# Wald's sequential plan: decision lines and longest mean sample

## 1. Premises and conventions

- SRAM chips of one lot leave burn-in one by one. Result $i$ is $X_i=1$ for a failed (defective) chip and $X_i=0$ for a good one.
- The $X_i$ are independent, each with the same failure probability $p$, where $0<p<1$.
- Two rates are fixed in advance: an acceptable rate $p_0$ and a rejectable rate $p_1$, with $0<p_0<p_1<1$.
- The nominal risks are $\alpha$ (rejecting at $p=p_0$) and $\beta$ (accepting at $p=p_1$), both positive, with $\alpha+\beta<1$.
- After $n$ chips the defective count is $d_n=X_1+\dots+X_n$. Logarithms are natural.

Abbreviations:

$$a=\ln\frac{p_1}{p_0},\qquad b=\ln\frac{1-p_0}{1-p_1},\qquad A=\frac{1-\beta}{\alpha},\qquad B=\frac{\beta}{1-\alpha}.$$

Since $p_1>p_0$, both $a$ and $b$ are positive. Since $\alpha+\beta<1$, we have $1-\beta>\alpha$ and $\beta<1-\alpha$, so $A>1>B>0$. Hence

$$u=\ln A>0,\qquad v=-\ln B=|\ln B|>0.$$

**Rule.** Let $S_n$ be the log of the likelihood ratio of $p_1$ to $p_0$ after $n$ chips, with $S_0=0$.

- Continue while $-v<S_n<u$.
- Accept the lot as soon as $S_n\le -v$.
- Reject the lot as soon as $S_n\ge u$.

The chip at which the rule stops has number $N$, a random variable. Its mean $E_pN$ is the mean sample number at failure probability $p$.

## 2. Decision lines

By independence, a sequence with $d$ failures among $n$ chips has likelihood $p^d(1-p)^{n-d}$. Therefore

$$S_n=\ln\frac{p_1^{d_n}(1-p_1)^{n-d_n}}{p_0^{d_n}(1-p_0)^{n-d_n}}=a\,d_n-b\,(n-d_n)=(a+b)\,d_n-b\,n. \tag{1}$$

Each failure adds $a$ and each good chip subtracts $b$. Divide the stopping conditions by $a+b>0$:

$$\text{reject if } d_n\ge s\,n+h_R,\qquad \text{accept if } d_n\le s\,n-h_A, \tag{2}$$

$$s=\frac{b}{a+b},\qquad h_R=\frac{\ln A}{a+b},\qquad h_A=\frac{|\ln B|}{a+b}. \tag{3}$$

In the plane of $n$ and $d$ the two boundaries are parallel lines of slope $s$.

**The slope lies between the two rates.** One step of the walk is $Z=a$ with probability $p$ and $Z=-b$ with probability $1-p$. Its mean is

$$\mu(p)=p\,a-(1-p)\,b=(a+b)(p-s). \tag{4}$$

At $p=p_0$ the mean of the one-chip likelihood ratio is

$$p_0\frac{p_1}{p_0}+(1-p_0)\frac{1-p_1}{1-p_0}=1.$$

The logarithm is strictly concave and the ratio takes two different values, so Jensen's inequality gives $\mu(p_0)<\ln 1=0$. The same argument with the rates exchanged gives $-\mu(p_1)<0$. By (4), $p_0<s<p_1$.

## 3. The rule stops

Choose a whole number $k$ with $ka\ge u+v$. If the walk is between the boundaries, $k$ failures in a row lift it from above $-v$ to above $u$, so the rule stops during such a run at the latest.

Cut the chip sequence into blocks of $k$. A block consists of failures throughout with probability $p^k>0$, independently of the other blocks. Hence

$$P(N>jk)\le(1-p^k)^j,\qquad j=0,1,2,\dots$$

The right side tends to zero, so $N$ is finite with probability one. Moreover,

$$E_pN=\sum_{n\ge0}P(N>n)\le k\sum_{j\ge0}(1-p^k)^j=\frac{k}{p^k}<\infty. \tag{5}$$

## 4. What the choice of $A$ and $B$ secures

Let $\alpha'$ and $\beta'$ be the true risks of the rule. Every result sequence that ends in rejection has a likelihood under $p_1$ at least $A$ times its likelihood under $p_0$. Summing over all such sequences gives

$$1-\beta'\ge A\,\alpha'.$$

Every sequence that ends in acceptance has a likelihood under $p_1$ at most $B$ times that under $p_0$. Summing gives

$$\beta'\le B\,(1-\alpha').$$

Section 3 was used here: acceptance and rejection together have probability one. Insert $A$ and $B$ and clear the denominators:

$$\alpha'(1-\beta)\le\alpha(1-\beta'),\qquad \beta'(1-\alpha)\le\beta(1-\alpha').$$

On adding these, the products $\alpha'\beta$ and $\alpha\beta'$ occur on both sides and cancel. What remains is

$$\alpha'+\beta'\le\alpha+\beta. \tag{6}$$

Separately, $1-\beta'\le1$ and $1-\alpha'\le1$ give

$$\alpha'\le\frac{\alpha}{1-\beta},\qquad\beta'\le\frac{\beta}{1-\alpha}. \tag{7}$$

## 5. Two identities for the stopped walk

**First identity.** Write $S_N=\sum_{i\ge1}Z_i\,\mathbf 1\{N\ge i\}$. Whether $N\ge i$ holds is settled by the first $i-1$ chips, so this event is independent of $Z_i$. The steps are bounded and $E_pN$ is finite, so mean and sum may be exchanged:

$$E_pS_N=\mu(p)\sum_{i\ge1}P(N\ge i)=\mu(p)\,E_pN. \tag{8}$$

At $p=s$ this reads $E_sS_N=0$. It leaves $E_sN$ undetermined, because $\mu(s)=0$. A second moment is needed.

**Variance of one step at $p=s$.** With $s=b/(a+b)$ and $1-s=a/(a+b)$,

$$E_sZ^2=\frac{b\,a^2+a\,b^2}{a+b}=ab. \tag{9}$$

**Second identity.** Let $N\wedge i$ be the smaller of $N$ and $i$. Then

$$S_{N\wedge i}^2-S_{N\wedge(i-1)}^2=\mathbf 1\{N\ge i\}\left(2S_{i-1}Z_i+Z_i^2\right).$$

At $p=s$ the step $Z_i$ has mean zero and is independent of $\mathbf 1\{N\ge i\}S_{i-1}$, so the cross term has mean zero. The square contributes $ab\,P(N\ge i)$. Summing from $i=1$ to $n$ gives

$$E_sS_{N\wedge n}^2=ab\,E_s(N\wedge n).$$

The stopped walk never goes beyond either boundary by more than one step, so $S_{N\wedge n}$ is bounded. Let $n\to\infty$. The left side converges by dominated convergence and the right side by monotone convergence:

$$E_sS_N^2=ab\,E_sN. \tag{10}$$

## 6. Mean sample number at $p=s$

**Lower bound.** At stopping, $S_N\ge u$ or $S_N\le-v$. In both cases $(S_N-u)(S_N+v)\ge0$. Take the mean and use $E_sS_N=0$:

$$E_sS_N^2-uv\ge0.$$

**Upper bound.** One step earlier the walk was strictly between the boundaries. Hence $-v-b<S_N<u+a$, and $(S_N-u-a)(S_N+v+b)<0$. The mean gives

$$E_sS_N^2<(u+a)(v+b).$$

Divide both by $ab$ and use (10):

$$\frac{uv}{ab}\le E_sN<\frac{(u+a)(v+b)}{ab}. \tag{11}$$

The gap between the two sides comes from the overshoot, the distance by which the last step passes a boundary.

**Boundary premise.** From here on, where stated, $S_N$ is replaced by the boundary it reaches: $u$ at rejection and $-v$ at acceptance. Then $(S_N-u)(S_N+v)=0$, the lower bound becomes an equality, and

$$\boxed{\,n_s=\frac{\ln A\,|\ln B|}{a\,b}\,} \tag{12}$$

is the mean sample number at $p=s$. By (11), $n_s$ is also a lower bound on the true mean when overshoot is kept.

## 7. Mean sample number at other rates

**The exponent $\theta$.** For $p\ne s$ consider

$$\varphi(\theta)=E_pe^{\theta Z}=p\,e^{a\theta}+(1-p)\,e^{-b\theta}.$$

It is strictly convex, it grows without limit in both directions, and $\varphi(0)=1$ with $\varphi'(0)=\mu(p)\ne0$. So there is one nonzero $\theta$ with $\varphi(\theta)=1$. It is positive for $p<s$ and negative for $p>s$. Solving $\varphi(\theta)=1$ for $p$ gives

$$p(\theta)=\frac{1-e^{-b\theta}}{e^{a\theta}-e^{-b\theta}}. \tag{13}$$

Substituting $e^{a}=p_1/p_0$ and $e^{-b}=(1-p_1)/(1-p_0)$ into $\varphi$ shows that $\theta=1$ belongs to $p_0$ and $\theta=-1$ to $p_1$. As $\theta\to0$, $p\to b/(a+b)=s$. Each $\theta$ fixes one $p$ and each $p$ one $\theta$. A continuous one-to-one function is monotone, so $p_0\le p\le p_1$ corresponds to $-1\le\theta\le1$.

**Probability of rejection.** Since $E_pe^{\theta Z}=1$ and each step is independent of the past, $E_pe^{\theta S_{N\wedge n}}=1$ for every $n$. The stopped walk is bounded, so $n\to\infty$ gives $E_pe^{\theta S_N}=1$. Let $Q$ be the probability of rejection. Under the boundary premise,

$$Q\,e^{u\theta}+(1-Q)\,e^{-v\theta}=1,\qquad Q=\frac{1-e^{-v\theta}}{e^{u\theta}-e^{-v\theta}}. \tag{14}$$

This has the form of (13), with $u,v$ in place of $a,b$. At $\theta=1$ it gives $Q=(1-B)/(A-B)=\alpha$, and at $\theta=-1$ it gives $Q=1-\beta$. Under the boundary premise the nominal risks are met.

**Ratio form.** Define

$$G(x,y;\theta)=\frac{x\,(1-e^{-y\theta})-y\,(e^{x\theta}-1)}{e^{x\theta}-e^{-y\theta}}. \tag{15}$$

This is the mean of a variable that equals $x$ with probability $(1-e^{-y\theta})/(e^{x\theta}-e^{-y\theta})$ and $-y$ otherwise. Hence $E_pS_N=G(u,v;\theta)$ and $\mu(p)=G(a,b;\theta)$. By (8) the mean sample number under the boundary premise is

$$n(\theta)=\frac{G(u,v;\theta)}{G(a,b;\theta)}. \tag{16}$$

## 8. Where the mean sample is longest

Expand (15) for small $\theta$. The numerator is

$$-\frac{xy(x+y)\theta^2}{2}\left[1+\frac{(x-y)\theta}{3}+\frac{(x^2-xy+y^2)\theta^2}{12}+\dots\right]$$

and the denominator is

$$(x+y)\theta\left[1+\frac{(x-y)\theta}{2}+\frac{(x^2-xy+y^2)\theta^2}{6}+\dots\right].$$

In the quotient of the brackets the first-order coefficient is $(x-y)(1/3-1/2)=-(x-y)/6$. The second-order coefficient is

$$-\frac{x^2-xy+y^2}{12}+\frac{(x-y)^2}{12}=-\frac{xy}{12}.$$

So

$$G(x,y;\theta)=-\frac{xy\,\theta}{2}\left[1-\frac{(x-y)\theta}{6}-\frac{xy\,\theta^2}{12}+\dots\right]. \tag{17}$$

Insert this twice into (16) and divide the series:

$$\frac{n(\theta)}{n_s}=1+c_1\theta-c_2\theta^2+\dots, \tag{18}$$

$$c_1=\frac{(a-b)-(u-v)}{6},\qquad c_2=\frac{uv-ab}{12}-\frac{(a-b)\,c_1}{6}. \tag{19}$$

Three consequences follow under the boundary premise.

1. As $\theta\to0$, $n(\theta)\to uv/(ab)$. This agrees with (12), which came from the second moment.
2. From (13), $p(\theta)=s\,(1-a\theta/2+\dots)$, so $p$ changes at a nonzero rate with $\theta$ at $\theta=0$. The mean sample number is therefore stationary at $p=s$ if and only if $c_1=0$, that is, $u-v=a-b$. If in addition $uv>ab$, then $c_2>0$ and $p=s$ is a local maximum.
3. If $c_1\ne0$ and $c_2>0$, the quadratic in (18) has its peak at

$$\theta_*=\frac{c_1}{2c_2},\qquad \frac{n_*}{n_s}=1+\frac{c_1^2}{4c_2}. \tag{20}$$

For $c_1>0$ this peak lies at $\theta>0$, on the side $p<s$. For $c_1<0$ it lies on the side $p>s$. The value $n_s$ thus serves as the height of the peak up to the relative correction $c_1^2/(4c_2)$, to the order of the quadratic.

## 9. Illustration: burn-in of SRAM chips

**Given.** Acceptable failure probability $p_0=$ 0.01, rejectable failure probability $p_1=$ 0.03, nominal risks $\alpha=$ 0.05 and $\beta=$ 0.10. The results arrive one by one and satisfy the premises of section 1.

**Constants.**

| Quantity | Value |
|---|---|
| $a$ | 1.099 |
| $b$ | 0.02041 |
| $\ln A$ | 2.890 |
| $\lvert\ln B\rvert$ | 2.251 |
| slope $s$ | 0.01824 |
| $h_R$ | 2.583 |
| $h_A$ | 2.012 |

By (7) the true risks are at most 0.0556 for rejection at $p_0$ and 0.105 for acceptance at $p_1$. By (6) their sum is at most 0.150.

**Chart for the test floor.** A good chip moves the walk down and a failure moves it up. Acceptance therefore happens at a good chip and rejection at a failure. Solve (2) for $n$:

- With $d$ failures so far, the lot is accepted at the smallest whole $n\ge(d+h_A)/s$, if no decision has come before.
- The $d$-th failure rejects the lot if it occurs at a chip number $n\le(d-h_R)/s$.

| Failures $d$ | Accept at chip | Reject if the $d$-th failure comes at or before chip |
|---|---|---|
| 0 | 111 | none |
| 1 | 166 | none |
| 2 | 220 | none |
| 3 | 275 | 22 |
| 4 | 330 | 77 |
| 5 | 385 | 132 |

Up to two failures cannot reject, because $h_R>2$.

**A made-up record.** Failures occur at chips 40, 90 and 130, and all other chips are good. Each failure arrives before the acceptance number for the count held until then, and the third comes too late to reject. The lot is accepted at chip 275.

**Mean sample numbers.** Under the boundary premise, (12) gives at $p=s$

$$n_s=\frac{\ln A\,|\ln B|}{ab},$$

which is 290 chips. With overshoot kept, (11) places the true mean at $p=s$ between 290 and 404 chips.

At the two design rates, (8) with the nominal risks gives

$$n(p_0)=\frac{\alpha u-(1-\alpha)v}{p_0a-(1-p_0)b},\qquad n(p_1)=\frac{(1-\beta)u-\beta v}{p_1a-(1-p_1)b},$$

which are 216 and 181 chips. Both are smaller than $n_s$.

**The peak.** Here $c_1=$ 0.0732 and $c_2=$ 0.527, both positive, so the peak is displaced to the side $p<s$. A numerical search of (16) over $p_0\le p\le p_1$ finds the longest mean sample, 291.0 chips, at $p=$ 0.01755. For comparison, $n_s=$ 290.2 chips at $s=$ 0.01824. The peak exceeds $n_s$ by 0.25 percent, and the quadratic estimate (20) gives 0.25 percent. For this plan, under the boundary premise, $\ln A\,|\ln B|/(ab)$ gives the longest mean sample to within one percent.

The mean sample number has a single rounded peak between the two design rates, slightly to the left of $p=s$, and its top barely rises above the level $n_s$. The curve is (16) plotted against the failure probability $p$ by means of (13), with $p_0=$ 0.01, $p_1=$ 0.03, $\alpha=$ 0.05 and $\beta=$ 0.10 held fixed. Lots that are clearly better than $p_0$ or clearly worse than $p_1$ are decided after fewer chips on average.

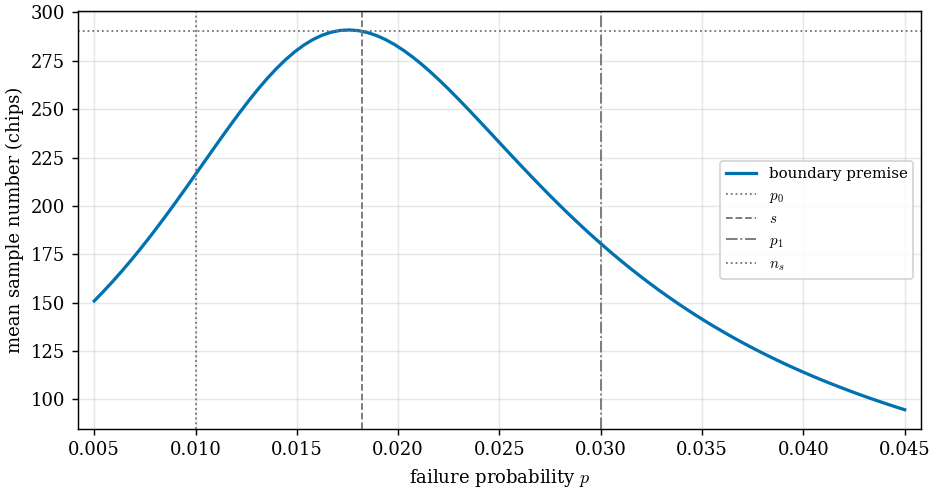

